\section{Callaway conductivity with momentum-conserving collisions}

Some phonon collisions conserve the total phonon momentum and others destroy it. The seven problems below turn this difference into a formula for the thermal conductivity and apply it to a sapphire substrate at 40 K. Each solution uses the results of the problems before it.

\subsection{Model and conventions}

The solid is isotropic. Its three phonon branches share the dispersion $\omega=vq$ up to a cutoff $q_D=k_B\theta/(\hbar v)$, where $\theta$ is the Debye temperature. The occupation $n(\mathbf q)$ is the mean number of phonons in a mode. The temperature varies along $z$ with the constant slope $T'=dT/dz$, and $\mu$ is the cosine of the angle between $\mathbf q$ and the $z$ axis. The state is steady, and all results hold to first order in $T'$. The heat flux density $J$ along $z$ defines the conductivity $\kappa$ through $J=-\kappa T'$.

The scaled frequency, the Planck occupation and its negative slope are
\begin{equation}
x=\frac{\hbar\omega}{k_BT},\qquad n_0=\frac{1}{e^x-1},\qquad
F=-\frac{dn_0}{dx}=\frac{e^x}{(e^x-1)^2}=\frac{1}{4\sinh^2(x/2)} .
\label{eq:defs}
\end{equation}
Angle brackets denote a weighted integral that is not normalised:
\begin{equation}
\langle g\rangle=\int_0^{\theta/T} g(x)\,x^4F(x)\,dx .
\label{eq:avg}
\end{equation}

Normal collisions conserve $\sum\hbar\mathbf q$. They relax $n$ with the time $\tau_N(\omega)$ towards a Planck distribution $n_u$ that drifts with velocity $u$ along $z$. Resistive collisions relax $n$ with the time $\tau_R(\omega)$ towards $n_0$, which is at rest. Both times are positive, and the rates add:
\begin{equation}
\frac1{\tau_c}=\frac1{\tau_N}+\frac1{\tau_R}.
\label{eq:tc}
\end{equation}
The averages that appear below are taken to be finite.

\subsection{Problem 1: why the target of normal collisions drifts}

Consider the distribution
\begin{equation}
n_u=\frac{1}{e^{E}-1},\qquad E=\frac{\hbar\omega-\hbar\mathbf q\cdot\mathbf u}{k_BT}.
\label{eq:nu}
\end{equation}
(a) Show that collisions in which phonons 1 and 2 merge into phonon 3, and their reverse, balance in this distribution if energy and momentum are conserved. (b) Find what changes if $\mathbf q_1+\mathbf q_2=\mathbf q_3+\mathbf G$ with a reciprocal lattice vector $\mathbf G$. (c) Expand $n_u$ to first order in $u$.

\textbf{Solution.} (a) The merging rate is proportional to $n_1n_2(1+n_3)$, and the splitting rate to $(1+n_1)(1+n_2)n_3$, with the same matrix element. Equation \eqref{eq:nu} gives $n/(1+n)=e^{-E}$ for each mode. The ratio of the two rates is therefore
\begin{equation}
\frac{n_1n_2(1+n_3)}{(1+n_1)(1+n_2)n_3}=e^{-(E_1+E_2-E_3)} .
\label{eq:ratio}
\end{equation}
Conservation of energy and momentum makes $E_1+E_2=E_3$. The ratio is one, and the collisions leave the drifting distribution unchanged.

(b) Energy conservation still removes the frequencies from the exponent, but the momentum part leaves $E_1+E_2-E_3=-\hbar\mathbf G\cdot\mathbf u/(k_BT)$. The ratio becomes $\exp[\hbar\mathbf G\cdot\mathbf u/(k_BT)]$, which differs from one whenever $\mathbf G\cdot\mathbf u\neq0$. Such collisions act on the drift, so they belong to the resistive class.

(c) With $\mathbf u$ along $z$ and $q=\omega/v$, the exponent is $E=x-x\mu u/v$. A decrease of the argument by $x\mu u/v$ raises the occupation by $F$ times this amount:
\begin{equation}
n_u=n_0+x\mu\,\frac{u}{v}\,F .
\label{eq:nulin}
\end{equation}

\subsection{Problem 2: the occupation in a temperature gradient}

The steady Boltzmann equation with the two relaxation terms is
\begin{equation}
v\mu\,\frac{\partial n}{\partial z}=-\frac{n-n_u}{\tau_N}-\frac{n-n_0}{\tau_R}.
\label{eq:bte}
\end{equation}
Solve it for $n_1=n-n_0$ to first order in $T'$. Write the unknown drift velocity as
\begin{equation}
u=-\frac{v^2\beta}{T}\,T' ,
\label{eq:u}
\end{equation}
where $\beta$ has the dimension of time and does not depend on $\mathbf q$.

\textbf{Solution.} On the left, $n$ may be replaced by $n_0$. The deviation $n_1$ is itself of first order in $T'$ and depends on $z$ through $T$, so its derivative along $z$ is of second order. At fixed $\omega$, $dx/dT=-x/T$, which gives $\partial n_0/\partial z=(xF/T)\,T'$. It is convenient to collect the common factor
\begin{equation}
\Gamma=\frac{v\mu xF}{T}\,T' .
\label{eq:gamma}
\end{equation}
The left side of \eqref{eq:bte} is then $\Gamma$. Insertion of \eqref{eq:u} into \eqref{eq:nulin} gives $n_u-n_0=-\beta\Gamma$. Since $n-n_u=n_1+\beta\Gamma$, the Boltzmann equation reads
\begin{equation}
\Gamma=-\frac{n_1+\beta\Gamma}{\tau_N}-\frac{n_1}{\tau_R}
=-\frac{n_1}{\tau_c}-\frac{\beta\Gamma}{\tau_N}.
\end{equation}
Its solution is
\begin{equation}
n_1=-\Gamma\,\tau_c\left(1+\frac{\beta}{\tau_N}\right).
\label{eq:n1}
\end{equation}
The combination $\tau_c(1+\beta/\tau_N)$ acts as an effective relaxation time for each frequency. The term with $\beta$ is the part of the deviation that normal collisions feed back as drift.

\subsection{Problem 3: momentum conservation fixes the drift}

Determine $\beta$ from the condition that normal collisions do not change the total phonon momentum. Check that both relaxation terms conserve energy.

\textbf{Solution.} The rate of momentum change by normal collisions along $z$ is proportional to the integral of $q\mu\,(n-n_u)/\tau_N$ over $\mathbf q$. From \eqref{eq:n1},
\begin{equation}
n-n_u=-\Gamma\left[\tau_c+\beta\left(\frac{\tau_c}{\tau_N}-1\right)\right]
=-\Gamma\left[\tau_c-\beta\,\frac{\tau_c}{\tau_R}\right],
\label{eq:diff}
\end{equation}
where the last step uses $1-\tau_c/\tau_N=\tau_c/\tau_R$, a form of \eqref{eq:tc}. The volume element contributes $q^2dq$, the momentum a factor $q$, and $\Gamma$ a factor $xF$. Together they form the weight $x^4F\,dx$ of \eqref{eq:avg}, up to a constant. The angular integral of $\mu^2$ is a nonzero common factor. The condition is
\begin{equation}
\left\langle\frac{\tau_c}{\tau_N}\right\rangle
-\beta\left\langle\frac{\tau_c}{\tau_N\tau_R}\right\rangle=0
\quad\Longrightarrow\quad
\beta=\frac{\langle\tau_c/\tau_N\rangle}{\langle\tau_c/(\tau_N\tau_R)\rangle}.
\label{eq:beta}
\end{equation}
Both averages are positive, so $\beta>0$. By \eqref{eq:u}, the phonons drift towards the cold side.

For the energy, the factor $q\mu$ is replaced by $\hbar\omega$. Both $n-n_u$ and $n-n_0$ are proportional to $\mu$, and $\int_{-1}^{1}\mu\,d\mu=0$. Each relaxation term therefore conserves energy to first order.

\subsection{Problem 4: from the occupation to the conductivity}

(a) Calculate $J$ and obtain $\kappa$. (b) Express $\kappa$ through the heat capacity per volume $C$ of the same phonons and read off a mean relaxation time.

\textbf{Solution.} (a) The Planck part $n_0$ carries no net heat, because it is the same for $\mu$ and $-\mu$. Three branches with energy $\hbar\omega$ and velocity component $v\mu$ give
\begin{equation}
J=3\int\frac{d^3q}{(2\pi)^3}\,\hbar\omega\,v\mu\,n_1
=-\frac{3T'}{(2\pi)^2}\int_{-1}^{1}\!\mu^2d\mu\int_0^{q_D}\! q^2dq\;
\hbar\omega\,\frac{v^2xF}{T}\,\tau_c\left(1+\frac{\beta}{\tau_N}\right).
\label{eq:J}
\end{equation}
The angular integral is $2/3$, so the prefactor becomes $1/(2\pi^2)$. With $q=k_BTx/(\hbar v)$ and $\hbar\omega=k_BTx$, the remaining integrand turns into
\begin{equation}
q^2dq\;\hbar\omega\,\frac{v^2xF}{T}
=\frac{k_B}{v}\left(\frac{k_BT}{\hbar}\right)^3x^4F\,dx .
\end{equation}
The average of the effective time is $\langle\tau_c\rangle+\beta\langle\tau_c/\tau_N\rangle$. With \eqref{eq:beta}, the conductivity is
\begin{equation}
\boxed{\;\kappa=\frac{k_B}{2\pi^2v}\left(\frac{k_BT}{\hbar}\right)^3 S,\qquad
S=\langle\tau_c\rangle+\frac{\langle\tau_c/\tau_N\rangle^2}{\langle\tau_c/(\tau_N\tau_R)\rangle}\;}
\label{eq:callaway}
\end{equation}
The first term of $S$ is what remains if normal collisions are counted as resistive. The second term is positive and restores the heat carried by the drift.

(b) The heat capacity follows from $\partial n_0/\partial T=xF/T$:
\begin{equation}
C=\frac{3}{2\pi^2}\int_0^{q_D}q^2dq\,\hbar\omega\,\frac{xF}{T}
=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3\langle1\rangle .
\end{equation}
Division of \eqref{eq:callaway} by this expression yields
\begin{equation}
\kappa=\frac13\,C\,v^2\,\bar\tau,\qquad \bar\tau=\frac{S}{\langle1\rangle}.
\label{eq:kinetic}
\end{equation}
The kinetic form thus survives, with a mean time $\bar\tau$ that contains the drift term and a mean free path $v\bar\tau$.

\subsection{Problem 5: slow and fast normal collisions}

Keep $\tau_R$ fixed and replace $\tau_N$ by $\varepsilon\tau_N$. Find $S$ for $\varepsilon\to\infty$ and for $\varepsilon\to0$.

\textbf{Solution.} For $\varepsilon\to\infty$, normal collisions vanish and $\tau_c\to\tau_R$. The numerator of the second term in $S$ falls as $1/\varepsilon^2$, and the denominator as $1/\varepsilon$. The second term vanishes, and
\begin{equation}
S\to\langle\tau_R\rangle .
\label{eq:slow}
\end{equation}
For $\varepsilon\to0$, $\tau_c\to0$, while the fraction of normal collisions, which is $\tau_c$ divided by the normal time, tends to one. The first term of $S$ vanishes, and the second gives
\begin{equation}
S\to\frac{\langle1\rangle^2}{\langle1/\tau_R\rangle} .
\label{eq:fast}
\end{equation}
Slow normal collisions lead to an average of the resistive times. Fast normal collisions lead to an average of the resistive rates: all frequencies then share one drift velocity, and every resistive channel brakes the common drift.

\subsection{Problem 6: two bounds for every normal rate}

Show that for any positive $\tau_N(\omega)$
\begin{equation}
\frac{\langle1\rangle^2}{\langle1/\tau_R\rangle}\le S\le\langle\tau_R\rangle .
\label{eq:bounds}
\end{equation}
What follows if $\tau_R$ does not depend on frequency?

\textbf{Solution.} \emph{Upper bound.} Equation \eqref{eq:tc} gives $\tau_R-\tau_c=\tau_c\tau_R/\tau_N$. The factor $\tau_c/\tau_N$ is the geometric mean of $\tau_c\tau_R/\tau_N$ and $\tau_c/(\tau_N\tau_R)$. The Cauchy--Schwarz inequality with the positive weight $x^4F$ therefore states
\begin{equation}
\left\langle\frac{\tau_c}{\tau_N}\right\rangle^2\le
\left\langle\frac{\tau_c\tau_R}{\tau_N}\right\rangle
\left\langle\frac{\tau_c}{\tau_N\tau_R}\right\rangle .
\end{equation}
Division by the last average shows that the second term of $S$ is at most $\langle\tau_R\rangle-\langle\tau_c\rangle$. Hence $S\le\langle\tau_R\rangle$.

\emph{Lower bound.} Abbreviate
\begin{equation}
a=\langle\tau_c\rangle,\quad b=\left\langle\frac{\tau_c}{\tau_N}\right\rangle,\quad
d=\left\langle\frac{\tau_c}{\tau_N\tau_R}\right\rangle,\quad
f=\left\langle\frac{\tau_c}{\tau_R}\right\rangle,\quad
g=\left\langle\frac{\tau_c}{\tau_R^2}\right\rangle .
\end{equation}
Multiplication of \eqref{eq:tc} by $\tau_c$ gives $\langle1\rangle=b+f$, and a further factor $1/\tau_R$ gives $\langle1/\tau_R\rangle=d+g$. The identity
\begin{equation}
\frac{f^2}{g}+\frac{b^2}{d}-\frac{(b+f)^2}{d+g}=\frac{(fd-bg)^2}{dg(d+g)}\ge0
\label{eq:ident}
\end{equation}
bounds $\langle1\rangle^2/\langle1/\tau_R\rangle$ from above by $f^2/g+b^2/d$. The Cauchy--Schwarz inequality also gives $f^2\le ag$, so this sum is at most $a+b^2/d=S$.

If $\tau_R$ is independent of frequency, both bounds equal $\tau_R\langle1\rangle$. Then $S=\tau_R\langle1\rangle$ for every $\tau_N(\omega)$, and normal collisions leave the conductivity unchanged. In this model they affect $\kappa$ through the frequency dependence of the resistive rate.

If all resistive times grow by a common factor, the lower bound grows by the same factor. Without resistive collisions the conductivity diverges, however strong the normal collisions are.

\subsection{Problem 7: a sapphire substrate at 40 K}

A sapphire substrate of thickness $L=$ 0.5 mm is held at 40 K and carries heat parallel to its faces. The Debye temperature of corundum is 1047 K (compiled value, Wikipedia). The model assumes $v=$ 7000 m/s and the following rates at this temperature:
\begin{equation}
\frac1{\tau_R}=\frac vL+U_0x^2+P_0x^4,\qquad \frac1{\tau_N}=N_0x^2 .
\label{eq:rates}
\end{equation}
The terms of $1/\tau_R$ stand for the faces, for momentum-destroying phonon collisions and for point defects. The coefficients are assumed as well: $U_0=$ 0.001 ns$^{-1}$, $P_0=$ 0.0001 ns$^{-1}$ and $N_0=$ 0.01 ns$^{-1}$.

(a) Calculate $\kappa$. (b) Compare it with the bounds and with the value obtained when normal collisions are counted as resistive. (c) Find the temperature gradient and the drift velocity for a heat flux density of 10 W/cm$^2$.

\textbf{Solution.} (a) The upper limit of the integrals is $\theta/T=$ 26.2. The crossing time $t_0=L/v=$ 71.4 ns serves as the unit of time. The scaled rates are
\begin{equation}
\frac{t_0}{\tau_R}=1+U_0t_0\,x^2+P_0t_0\,x^4,\qquad \frac{t_0}{\tau_N}=N_0t_0\,x^2,
\end{equation}
with $U_0t_0=$ 0.0714, $P_0t_0=$ 0.00714 and $N_0t_0=$ 0.714. Numerical integration gives the three averages:
\begin{itemize}
\item $\langle\tau_c\rangle/t_0=$ 2.35
\item $\langle\tau_c/\tau_N\rangle=$ 17.4
\item $t_0\langle\tau_c/(\tau_N\tau_R)\rangle=$ 202
\end{itemize}
Equation \eqref{eq:beta} yields $\beta=$ 6.14 ns. The sum in \eqref{eq:callaway} is $S/t_0=$ 3.85, and the conductivity of the model is
\begin{center}
$\kappa=$ 3940 W\,m$^{-1}$\,K$^{-1}$.
\end{center}
The drift term supplies 38.8 percent of it. With $\langle1\rangle=$ 26.0, the mean free path from \eqref{eq:kinetic} is $v\bar\tau=$ 74.0 $\mu$m, which is shorter than the thickness.

(b) The same integrals with other choices for $S$ give the following values.

\begin{center}
\begin{tabular}{lll}
Treatment of normal collisions & $S/t_0$ & $\kappa$ (W\,m$^{-1}$\,K$^{-1}$)\\
\hline
fast limit, \eqref{eq:fast} & 1.84 & 1880\\
counted as resistive, $\langle\tau_c\rangle$ & 2.35 & 2410\\
momentum conserved, \eqref{eq:callaway} & 3.85 & 3940\\
absent, \eqref{eq:slow} & 7.16 & 7340
\end{tabular}
\end{center}

The result lies between the two bounds of \eqref{eq:bounds}. It exceeds the value with normal collisions counted as resistive, because the drift term is positive. It stays below the value without normal collisions, because these transfer momentum to frequencies at which the resistive rate is higher.

The passage between the slow and fast limits, \eqref{eq:slow} and \eqref{eq:fast}, appears when $N_0$ is varied at 40 K and $L=$ 0.5 mm, with $v$, $\theta$, $U_0$ and $P_0$ kept at the values above. With momentum conserved, $\kappa$ falls from near its upper bound of 7340 W\,m$^{-1}$\,K$^{-1}$ at small $N_0$ and levels off at the fast limit. With normal collisions counted as resistive, it falls towards zero instead.

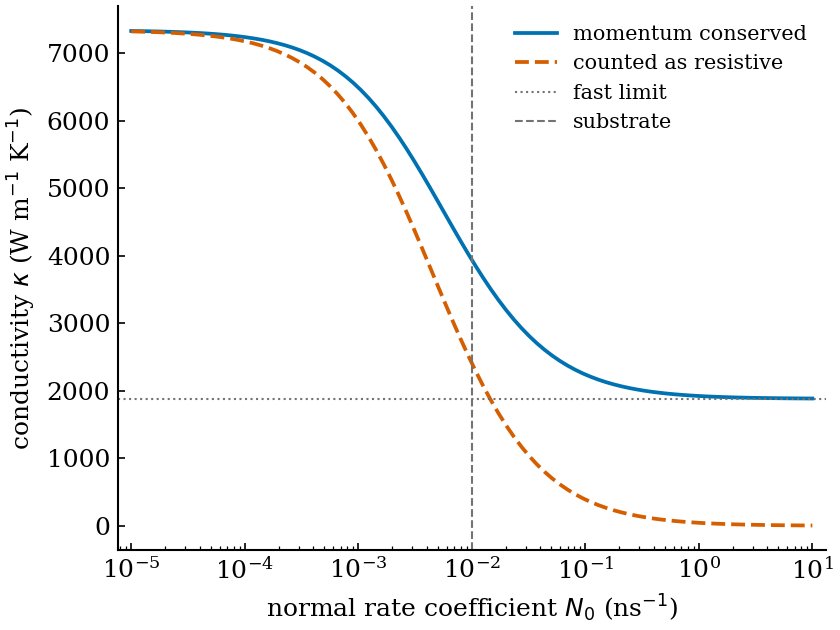

(c) The magnitude of the gradient is $|T'|=J/\kappa=$ 25.4 K/m. Equation \eqref{eq:u} gives a drift velocity of 0.191 m/s towards the cold side. The ratio $u/v=$ 2.72 × 10⁻⁵ is below $1/100$, in accord with the expansion to first order in $u$.

The numbers rest on the assumed speed and rates. They describe the model substrate and are not a measured conductivity of sapphire.